A-term Raman fundamental of one displaced harmonic mode: limits and scaling

Premises and result

A harmonic mode has the same frequency ω in the ground state and in one excited electronic state. Its dimensionless coordinate is q = (b + b†)/√2, with b the ground-state lowering operator. The excited minimum lies at q = −Δ with Δ > 0, and the Huang–Rhys factor is S = Δ²/2. The excited levels |v′⟩ lie at E_v = E₀ + vħω above the initial level |0⟩ and share a half-width Γ > 0. The transition dipole M is real, independent of q (Condon approximation) and parallel to both polarisations.

For photon energy E_L, the A term of the Stokes transition |0⟩ → |1⟩ is defined as the resonant Kramers–Heisenberg sum

α₁₀ = M² Σ_v c_v/D_v,  (1)

with c_v = ⟨1|v′⟩⟨v′|0⟩, D_v = E_v − E_L − iΓ and v = 0, 1, 2, … With the Poisson weights P_v = exp(−S) S^v/v!, the result is

c_v = P_v (v − S)/√S,  α₁₀ = −M² √S ħω Σ_v P_v/(D_v D_(v+1)).  (2)

Dimensional analysis

M²/ħω has the dimension of a polarizability. Three pure numbers remain: S, the detuning x = (E_L − E₀)/ħω and the damping g = Γ/ħω. With z = x + ig,

α₁₀ = −(M²/ħω) √S F,  F = Σ_v P_v/[(v − z)(v + 1 − z)].  (3)

The reduced excitation profile is J = S|F|². The band centre is defined as x = S + 1/2, and w = z − S − 1/2.

Limits and crossovers

Small S, at fixed z:

F = [1 + 2S/(z − 2) + O(S²)]/[z(z − 1)].  (4)

To leading order J = S/[(y² + g² − 1/4)² + g²], with y = x − 1/2. For g < 1/2 this has two equal peaks of height S/g² at x = 1/2 ± √(1/4 − g²). For small g they lie at x ≈ g² and 1 − g², just inside the 0–0 and 0–1 energies. They merge at g = 1/2, beyond which one peak of height S/(g² + 1/4)² remains. The correction in (4) matches the leading term at 2S = |z − 2|.

Small g, at fixed S and x = v ≠ S:

J = c_v²/g² + X_v² + 2c_v Y_v + O(g²),  (5)

where X_v = Σ c_u/(u − v) and Y_v = Σ c_u/(u − v)², summed over u ≠ v. The ratio of the 0–1 to the 0–0 intensity therefore tends to (c₁/c₀)² = (1 − S)². At S = 1 the 0–1 pole is absent.

Large detuning or damping, |w| → ∞ at fixed S with g bounded away from zero:

F = w⁻² [1 + (3S + 1/4)/w² + 4S/w³ + O(w⁻⁴)].  (6)

Thus J ≈ S/|w|⁴ falls as the inverse fourth power of the detuning from the band centre or, at the centre, of Γ. The first correction matches the leading term at |w| = √(3S + 1/4).

Large S, at the band centre and fixed g:

F = −S⁻¹ [1 − √(π/(2S)) (1/2 + ig) cot(πz) + O(1/S)].  (7)

The central value of J thus falls as 1/S, whereas for small S it grows as S/(g² + 1/4)². These asymptotes cross at S = g² + 1/4.

Proofs

Equation (2). The excited-state lowering operator is a = b + √S. Hence a|0⟩ = √S|0⟩, and this coherent state has ⟨v′|0⟩ = √P_v. From |1⟩ = (a† − √S)|0⟩,

⟨v′|1⟩ = √(vP_(v−1)) − √(SP_v) = √P_v (v − S)/√S,

where vP_v = SP_(v−1) and P_(−1) = 0. The overlaps are real, which gives c_v, or equivalently c_v = √S (P_(v−1) − P_v). Shifting the index in (1) and using 1/D_(v+1) − 1/D_v = −ħω/(D_v D_(v+1)) completes (2).

Equation (4). To first order P₀ = 1 − S and P₁ = S. The v = 1 fraction in (3), without its weight, is z/(z − 2) times the v = 0 fraction, which gives (4). The peaks are the minima of |z(z − 1)|² = (y² + g² − 1/4)² + g².

Equation (5). At x = v the sum (1), in units of M²/ħω, has real part X_v + O(g²) and imaginary part c_v/g + gY_v + O(g³). Their squares add to (5).

Equation (6). With δ = v − S, each denominator in (3) is (w − δ)² − 1/4. Expand in 1/w and insert the Poisson moments ⟨δ⟩ = 0 and ⟨δ²⟩ = ⟨δ³⟩ = S. Terms with |δ| > |w|/2 have denominators of modulus at least g² and a total weight that falls faster than any power of |w|.

Equation (7). Split (3) into partial fractions, insert 1/(v − z) = i∫₀^∞ exp[i(z − v)t] dt and sum over v:

F = −∫₀^∞ 2 sin(t/2) exp[iwt + S(exp(−it) − 1 + it)] dt.

For w = ig and large S the integrand concentrates near t = 2πn, n = 0, 1, 2, … With t = 2πn + τ/√S, each neighbourhood contributes

−S⁻¹ exp(2πinz) ∫ τ exp(−τ²/2) [1 + (iτ³/6 − gτ)/√S + O(1/S)] dτ.

For n = 0, τ is positive and the integral is 1 + κ, with κ = (i/2 − g)√(π/(2S)). For n ≥ 1, τ covers the real line and the integral is 2κ. The geometric series 1 + 2Σ_(n≥1) exp(2πinz) = i cot(πz) then gives (7).

Numbers for a model quantum dot

The longitudinal optical phonon of a CdSe dot is modelled as one such mode. The assumed parameters are S = 0.1, ħω = 25 meV, M = e × 0.2 nm and the four half-widths tabulated below; the results are the model's.

The scale of the polarizability volume is M²/(4πε₀ħω) = 2.30 nm³. The small-S peaks merge at Γ = 12.5 meV, and the crossover of (6) lies at |w|ħω = 18.5 meV. Since S < 1/4, the dot is on the small-S side of S = g² + 1/4 for every Γ.

The table gives |α₁₀|/(4πε₀) in nm³ at the band centre, E_L − E₀ = 15 meV. A dash marks |w| below the crossover of (6).

Γ (meV) | g | sum (3) | small S (4) | large w (6)
2.5 | 0.10 | 2.52 | 2.49 | –
10 | 0.40 | 1.56 | 1.55 | –
25 | 1.0 | 0.528 | 0.527 | 0.439
75 | 3.0 | 0.0767 | 0.0768 | 0.0760

Equation (4) is within 2% of the sum in every row, and (6) is within 2% in the last.

Sharp 0–0 and 0–1 peaks and a weak 0–2 peak stand out at Γ = 2.5 meV, and give way to one broad, lower maximum as Γ grows. The curves show |α₁₀|/(4πε₀) against the detuning x for the four half-widths, from the sum (1) taken through v = 3, with S = 0.1, ħω = 25 meV and M = e × 0.2 nm. The tabulated values lie on the line marking the band centre.

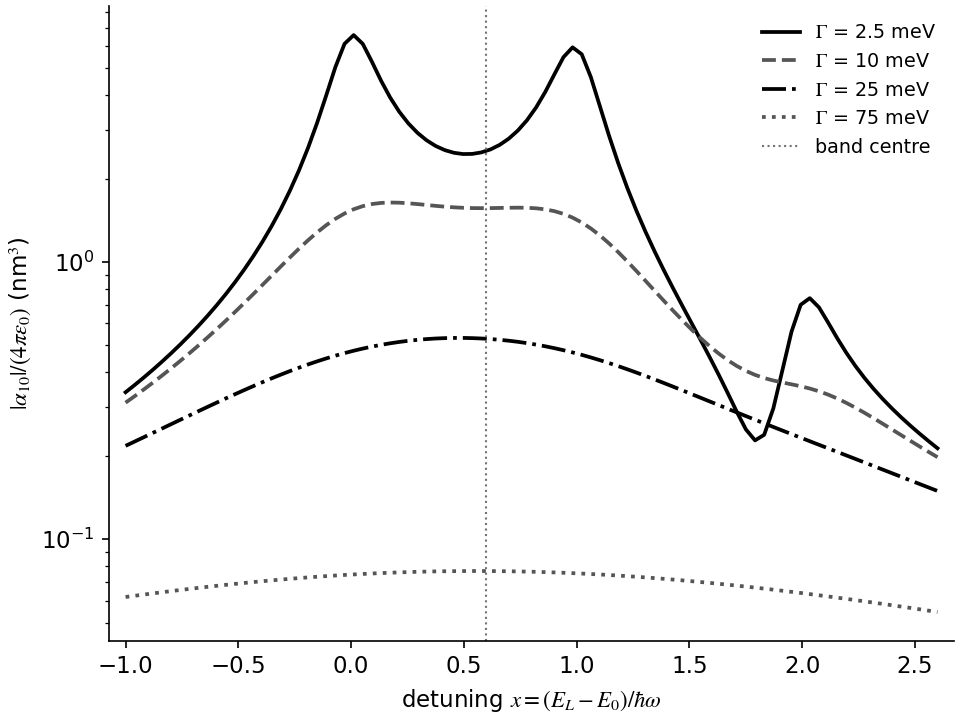

For Γ = 2.5 meV, maximising J from (3) puts the 0–0 and 0–1 peaks at E_L − E₀ = 0.24 and 24.7 meV. The second has 0.818 times the height of the first, against the narrow-line limit (1 − S)² = 0.810.